TENSOR STONEY EQUATION AND CLAMPING LIMITS: SCALING NOTES

1. Premises and signs

– Strip: thickness t, width b, length L; isotropic, linear elastic, modulus E, Poisson ratio 0 ≤ ν ≤ 1/2. Thin-plate theory, small slopes, no stretching caused by double curvature.
– x runs along the length, y across the width, z along the normal. The midplane is z = 0; the layer sits on the face z = +t/2.
– f_xx, f_yy: change of surface stress on that face, tensile positive, uniform, with f_xy = 0. Until section 6 it does not depend on strain.
– Deflection w is positive towards the layer; κ_x = ∂²w/∂x², κ_y = ∂²w/∂y². Positive κ: the layer side is concave.

Case treated: a model W(110) strip under one Fe monolayer, x ∥ [001], y ∥ [11̄0]. The layer is assumed to keep the two mirror planes of the bcc (110) surface, which gives f_xy = 0.

2. Dimensional analysis

The surface stress acts at lever arm t/2, so the bending moment per width is f t/2. The plate resists with D = E t³/[12(1 − ν²)]. Linearity then leaves

κ_x = (f_xx/E t²) · Φ(r, ν, L/b), r = f_yy/f_xx.

At fixed r, ν and L/b: doubling f doubles κ; doubling t divides it by 4.

3. The two limits

In-plane strains: ε_i = e_i − κ_i z. The terms linear in z integrate to zero, so stretching and bending separate. Bending energy per area:

U = (D/2)(κ_x² + κ_y² + 2νκ_xκ_y) − (t/2)(f_xx κ_x + f_yy κ_y).

Free plate, ∂U/∂κ_x = ∂U/∂κ_y = 0:

κ_x + νκ_y = 6(1 − ν²) f_xx/(E t²), and the same with x and y exchanged.

Solved:

κ_x^free = 6(f_xx − ν f_yy)/(E t²)
κ_y^free = 6(f_yy − ν f_xx)/(E t²)

Transverse curvature suppressed, κ_y = 0, with only ∂U/∂κ_x = 0 left:

κ_x^cl = 6(1 − ν²) f_xx/(E t²)

Ratio:

Q = κ_x^cl/κ_x^free = (1 − ν²)/(1 − νr).

For isotropic f, r = 1 and Q = 1 + ν.

4. Regimes of r and ν

Stress ratio r, for ν > 0:
– |νr| ≪ 1: κ_x^free = (6f_xx/E t²)(1 − νr). The transverse stress is a correction.
– |νr| ≫ 1: κ_x^free = −(6νf_yy/E t²)[1 − 1/(νr)]. The transverse stress sets the sign.
– Crossover: |r| = 1/ν. At r = +1/ν the free strip has κ_x = 0.
– r = ν: κ_y^free = 0 and Q = 1. Suppressing κ_y changes nothing.

Poisson ratio ν:
– ν → 0 at fixed r: Q = 1 + rν + (r² − 1)ν² + … For uniaxial stress, r = 0, the first-order term vanishes and Q = 1 − ν².
– ν → 1/2, isotropic f: Q = 3/2 − (1/2 − ν).

5. Regimes of L/b

Clamp the end x = 0; leave the other edges free. The clamp imposes w = ∂w/∂x = 0 there, hence κ_y = 0 at that end. Model deflection, with the lowest even transverse shape:

w = u(x) + ½ q(x)(y² − b²/12), so that κ_y = q.

Put this into the plate energy, including the twist term D(1 − ν)(∂²w/∂x∂y)², and integrate over y. Minimising over u″ gives

u″ = 6(1 − ν²)f_xx/(E t²) − νq.

Write q = κ_y^free (1 − φ), ξ = x/b, p = L/b. Minimising over q gives

φ⁗ − 120(1 − ν)φ″ + 720(1 − ν²)φ = 0,

with φ = 1, φ′ = 0 at ξ = 0, and φ″ = 0, φ‴ = 120(1 − ν)φ′ at ξ = p.

The mean curvature K = u′(L)/L, taken from the end slope, is

K = κ_x^free + ν κ_y^free C(p), C = mean of φ over the length.

C = 1 gives the clamped limit, C = 0 the free one.

Let λ₁² < λ₂² be the roots X of X² − 120(1 − ν)X + 720(1 − ν²) = 0. The discriminant is proportional to (1 − ν)(2 − 3ν), so both roots are real and positive. With s_i = sinh λ_i p and c_i = cosh λ_i p:

C = (λ₂² − λ₁²)(λ₂³ s₁c₂ − λ₁³ c₁s₂) / {p λ₁λ₂ [(λ₁⁴ + λ₂⁴)c₁c₂ − λ₁λ₂(λ₁² + λ₂²)s₁s₂ − 2λ₁²λ₂²]}

– Short strip, λ₂p ≪ 1: in the equation for 1 − φ, the terms in (1 − φ)″ and 1 − φ drop out against the constant load 720(1 − ν²). Integrating four times gives C = 1 − 36(1 − ν²)p⁴.
– Long strip, λ₁p ≫ 1: C = ℓ/L, ℓ = b(λ₁ + λ₂)/(λ₁λ₂). The clamp adds νκ_y^free ℓ/L to the mean curvature.

For the assumed ν = 0.3: λ₁ = 2.95, λ₂ = 8.68, ℓ = 0.454 b. The crossover C = 1/2 lies at L/b = 0.893.

How long must the strip be before the clamp loses its hold on the mean curvature? The plot shows C against L/b at ν = 0.3, together with the limits C = 1 and C = ℓ/L, joined where they meet at L = ℓ. The full result rounds off this corner from below and has nearly reached ℓ/L at C = 1/2; beyond that the influence of the clamp fades only as 1/L.

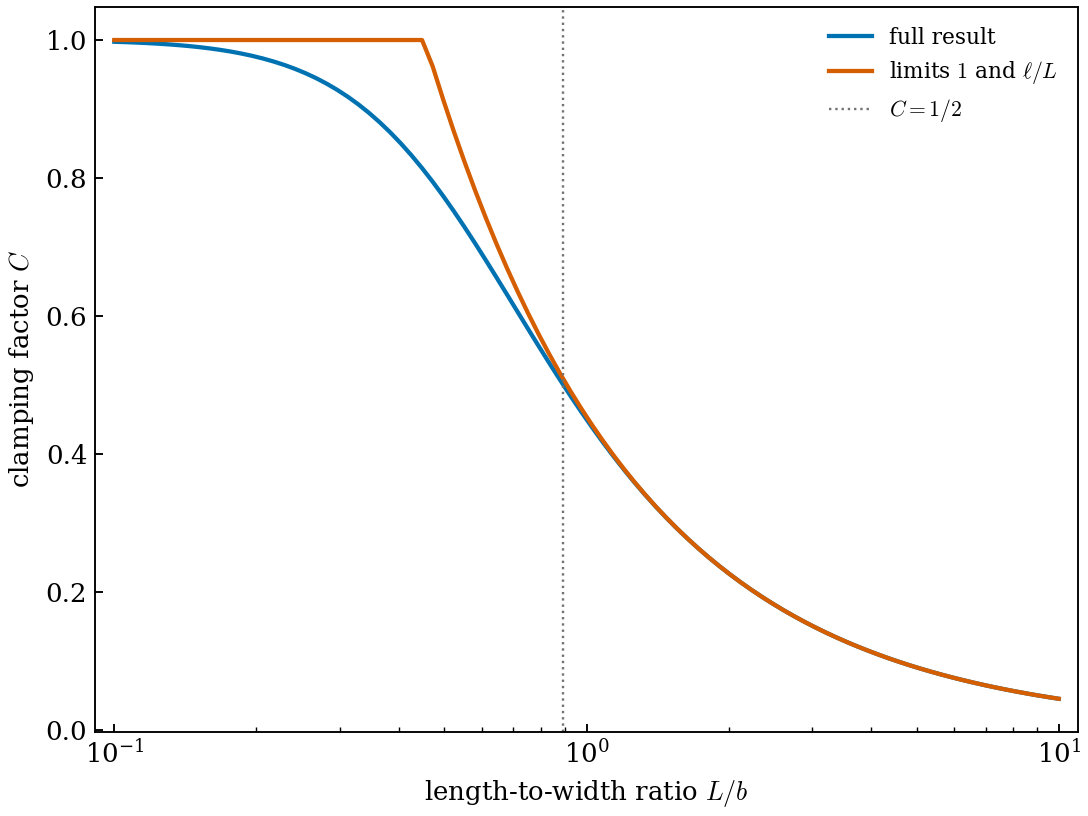

For isotropic f, K/κ_x^free = 1 + νC:

L/b = 1/4: C = 0.954, ratio 1.29
L/b = 1: C = 0.450, ratio 1.14
L/b = 2: C = 0.227, ratio 1.07
L/b = 4: C = 0.114, ratio 1.03

6. Regimes of t: surface elasticity

Take a free plate and isotropic f. Let the surface stress change with equal biaxial surface strain ε_s as f + kε_s, k > 0. Force and moment balance give

ε_s = −4(1 − ν)(f + kε_s)/(E t).

Solve for f + kε_s and insert it in the free formula:

κ = 6(1 − ν)f/[E t²(1 + t_s/t)], t_s = 4(1 − ν)k/E.

– t ≫ t_s: κ = [6(1 − ν)f/(E t²)](1 − t_s/t).
– t ≪ t_s: κ = [3f/(2k t)](1 − t/t_s). The power of t changes from −2 to −1, and E leaves the leading term.
– Crossover: t = t_s, where κ is half the value for k = 0.

The thin regime is a limit of the continuum model.

7. Numbers for the model strip

Chosen dimensions: t = 0.1 mm, b = 3 mm, L = 12 mm. Assumed parameters: E = 400 GPa, ν as above, f_xx = 3 N/m, f_yy = 1.5 N/m, k = 50 N/m. The results belong to this model.

– Stress ratio: r = 0.50. It lies between ν and 1/ν, so both free curvatures are positive.
– Free limit: κ_x = 0.00382 m⁻¹, κ_y = 9.00 × 10⁻⁴ m⁻¹.
– Clamped limit: κ_x = 0.00409 m⁻¹; Q = 1.07. With isotropic f, Q would be 1.30.
– This strip: C = 0.114, K = 0.00386 m⁻¹. It lies nearer the free limit.
– Reading K with the clamped formula returns f_xx = 2.82 N/m, below the input value. The free formula for isotropic f would return 3.67 N/m.
– Surface elasticity, evaluated for isotropic f: t_s = 0.350 nm and t_s/t = 3.50 × 10⁻⁶. The strip is in the thick regime.

To recover both stresses from a free region, measure both curvatures:

f_xx = E t²(κ_x + νκ_y)/[6(1 − ν²)], f_yy = E t²(κ_y + νκ_x)/[6(1 − ν²)].